\section*{Mean thickness of a dielectric grown from random seeds: the two-seed cell}

\subsection*{Statement}

ZrO$_2$ grows on a flat WS$_2$ basal plane from point seeds alone. All seeds start together, and each grows as a hemisphere of the same radius $R$. Where hemispheres overlap, the volume is counted once. The mean thickness is the oxide volume per substrate area, with bare substrate counted as zero thickness. The seed density is $N$, and
\begin{equation}
b=\sqrt{\pi N},\qquad x=bR,\qquad F(x)=e^{-x^2}\int_0^x e^{s^2}\,ds ,
\label{eq:def}
\end{equation}
where $F$ is the Dawson function.

\textbf{Smallest model with overlap.} A periodic square cell of side $L$ and area $A=L^2$ holds two seeds, placed independently and uniformly. Then $N=2/A$. For $2R\le L$ the mean thickness, averaged over the seed positions, is
\begin{equation}
h_2=\frac{2\pi}{3}NR^3-\frac{2\pi^2}{15}N^2R^5 .
\label{eq:two}
\end{equation}

\textbf{General statement.} For a Poisson distribution of seeds on the unbounded plane,
\begin{equation}
h=R-\frac{F(bR)}{b}.
\label{eq:general}
\end{equation}

\textbf{Link between them.} Let the number $M$ of seeds in the same cell be Poisson distributed with mean 2 instead of fixed at 2. The cell then reproduces \eqref{eq:general} exactly for every $R\le L/2$.

\subsection*{Proof for the cell}

Choose a substrate point $P$ and a height $z$ with $0\le z<R$. A seed at lateral distance $r\le R$ covers $P$ up to the height $\sqrt{R^2-r^2}$. The oxide above $P$ is therefore higher than $z$ exactly when at least one seed lies at a distance less than $\sqrt{R^2-z^2}$. This defines a disc around $P$ of area
\begin{equation}
a(z)=\pi\left(R^2-z^2\right).
\label{eq:disc}
\end{equation}
Since $2R\le L$, the disc does not overlap its periodic images. One uniformly placed seed misses it with probability $1-a/A$, and $M$ independent seeds all miss it with probability $(1-a/A)^M$. The mean of a non-negative height is the integral of its probability of exceeding $z$, so
\begin{equation}
h_M=\int_0^R\left[1-\left(1-\frac{a(z)}{A}\right)^M\right]dz .
\label{eq:M}
\end{equation}
This value is the same for every $P$ and hence equals the mean volume per area. For $M=2$ the bracket is $2a/A-a^2/A^2$. With
\begin{equation}
\int_0^R a\,dz=\frac{2\pi R^3}{3},\qquad
\int_0^R a^2\,dz=\frac{8\pi^2R^5}{15},
\label{eq:integrals}
\end{equation}
the result is
\begin{equation}
h_2=\frac{4\pi R^3}{3A}-\frac{8\pi^2R^5}{15A^2},
\label{eq:twoA}
\end{equation}
and $A=2/N$ turns this into \eqref{eq:two}.

The second term is the shared volume. Two hemispheres whose centres are a distance $d\le 2R$ apart share half of a spherical lens, of volume $\pi(4R+d)(2R-d)^2/24$. Summing over the periodic images of the second seed extends the average over its position to the whole plane. The mean shared volume is
\begin{equation}
\frac1A\int_0^{2R}\frac{\pi(4R+d)(2R-d)^2}{24}\,2\pi d\,dd
=\frac{8\pi^2R^5}{15A}.
\label{eq:lens}
\end{equation}
Division by $A$ gives the term subtracted in \eqref{eq:twoA}.

\subsection*{From the cell to the Dawson function}

Now let $M$ have the probabilities $p_M=e^{-2}2^M/M!$. The probability that the disc is empty becomes
\begin{equation}
\sum_{M=0}^{\infty}p_M\left(1-\frac aA\right)^M
=e^{-2a/A}=e^{-Na}.
\label{eq:poisson}
\end{equation}
Inserting it in the height integral gives
\begin{equation}
h=\int_0^R\left[1-e^{-\pi N(R^2-z^2)}\right]dz
=R-e^{-b^2R^2}\int_0^R e^{b^2z^2}\,dz .
\label{eq:h}
\end{equation}
The substitution $s=bz$ yields \eqref{eq:general}. On the unbounded plane, the number of Poisson seeds in a disc of area $a$ has mean $Na$, so the disc is again empty with probability $e^{-Na}$. No periodic images enter there, and \eqref{eq:general} holds for every $R>0$.

\subsection*{Comparison in closed form}

In the scaled radius $x$ the two results read
\begin{align}
b\,h_2&=\frac{2x^3}{3}-\frac{2x^5}{15},\label{eq:s2}\\
b\,h&=x-F(x)=\frac{2x^3}{3}-\frac{4x^5}{15}+O(x^7).\label{eq:sg}
\end{align}
The cubic terms agree because both models have the same mean number of seeds. The fifth-order terms count ordered pairs of seeds. Their mean number $\langle M(M-1)\rangle$ is 2 for the fixed pair and 4 for the Poisson number with mean 2. This gives the factor of two between the fifth-order coefficients.

The fixed pair gives the thicker mean film at equal $N$ and $R$. With $y=a/A$, the condition $2R\le L$ ensures $0\le y\le\pi/4$. From $0\le 1-y\le e^{-y}$ follows $(1-y)^2\le e^{-2y}$, so the disc is empty less often or equally often in the fixed-pair cell. Integration over $z$ gives $h_2\ge h$.

At $z=0$ the same probabilities give the covered fraction of the substrate:
\begin{equation}
\theta_2=x^2-\frac{x^4}{4},\qquad \theta=1-e^{-x^2}.
\label{eq:cover}
\end{equation}

\subsection*{Numbers for ZrO$_2$ on WS$_2$}

The given seed density is 10¹² cm$^{-2}$. It sets the length $1/b$ to 5.64 nm and the side of the two-seed cell to 14.1 nm. The compiled lattice constant of 2H-WS$_2$ at 300 K is 3.153 \AA{} (arXiv:1605.07067). The primitive basal cell has area $\sqrt3\,a_{\mathrm{lat}}^2/2$, where $a_{\mathrm{lat}}$ is this lattice constant, so there is one seed per 1160 primitive basal cells.

The table evaluates both formulas at three given radii, all within $2R\le L$. The column $h_{\mathrm{sep}}=2\pi NR^3/3$ is the volume per area with overlaps counted repeatedly.

\begin{center}
\begin{tabular}{cccccc}
\hline
$R$ (nm) & $x$ & $h_{\mathrm{sep}}$ (nm) & $h_2$ (nm) & $h$ (nm) & $h_2/h-1$ (\%)\\
\hline
3 & 0.532 & 0.565 & 0.534 & 0.506 & 5.36\\
5 & 0.886 & 2.62 & 2.21 & 1.95 & 13.1\\
7 & 1.24 & 7.18 & 4.97 & 4.19 & 18.7\\
\hline
\end{tabular}
\end{center}

At $R=$ 5 nm, overlap removes 0.411 nm of mean thickness in the fixed-pair cell and 0.666 nm in the Poisson model. The covered fractions are 0.631 and 0.544, respectively. Replacing the fixed pair by a Poisson number with mean 2 changes each entry $h_2$ into the entry $h$ beside it, with the cell, the density and the radius unchanged.

The radius $R$ is varied up to 7 nm, within $2R\le L$, at the fixed seed density $N=$ 10¹² cm$^{-2}$, and the mean thicknesses $h_{\mathrm{sep}}$, $h_2$ and $h$ are plotted against it. The three curves nearly coincide at small $R$ and separate as the hemispheres grow, with $h_2$ lying between $h_{\mathrm{sep}}$ and $h$.

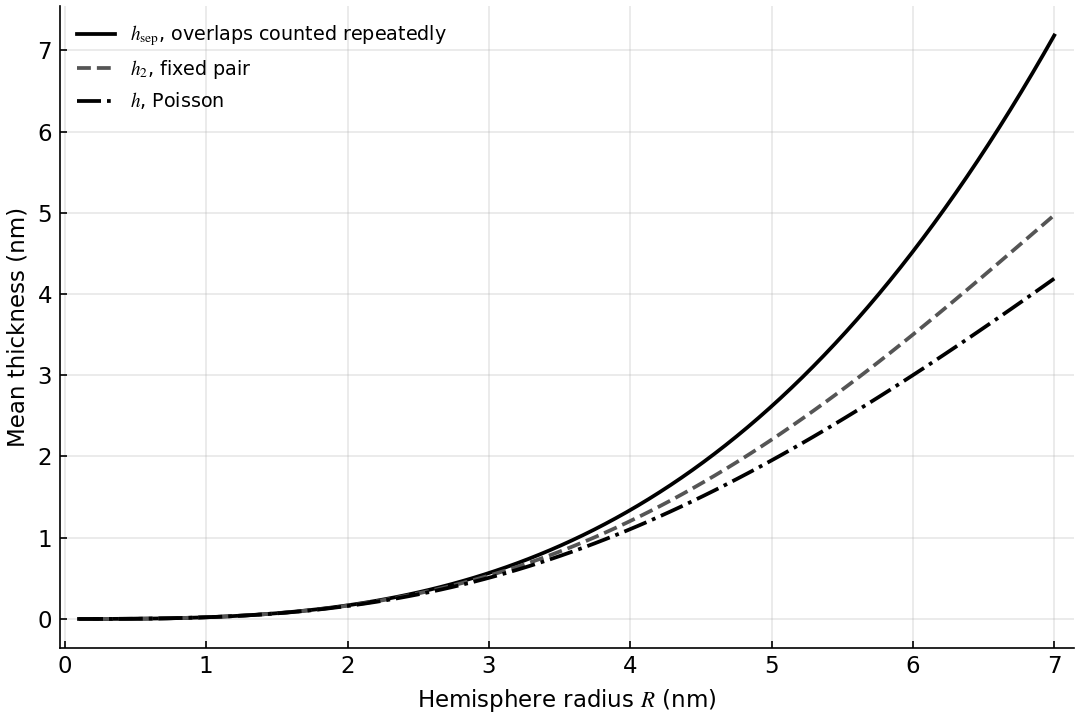

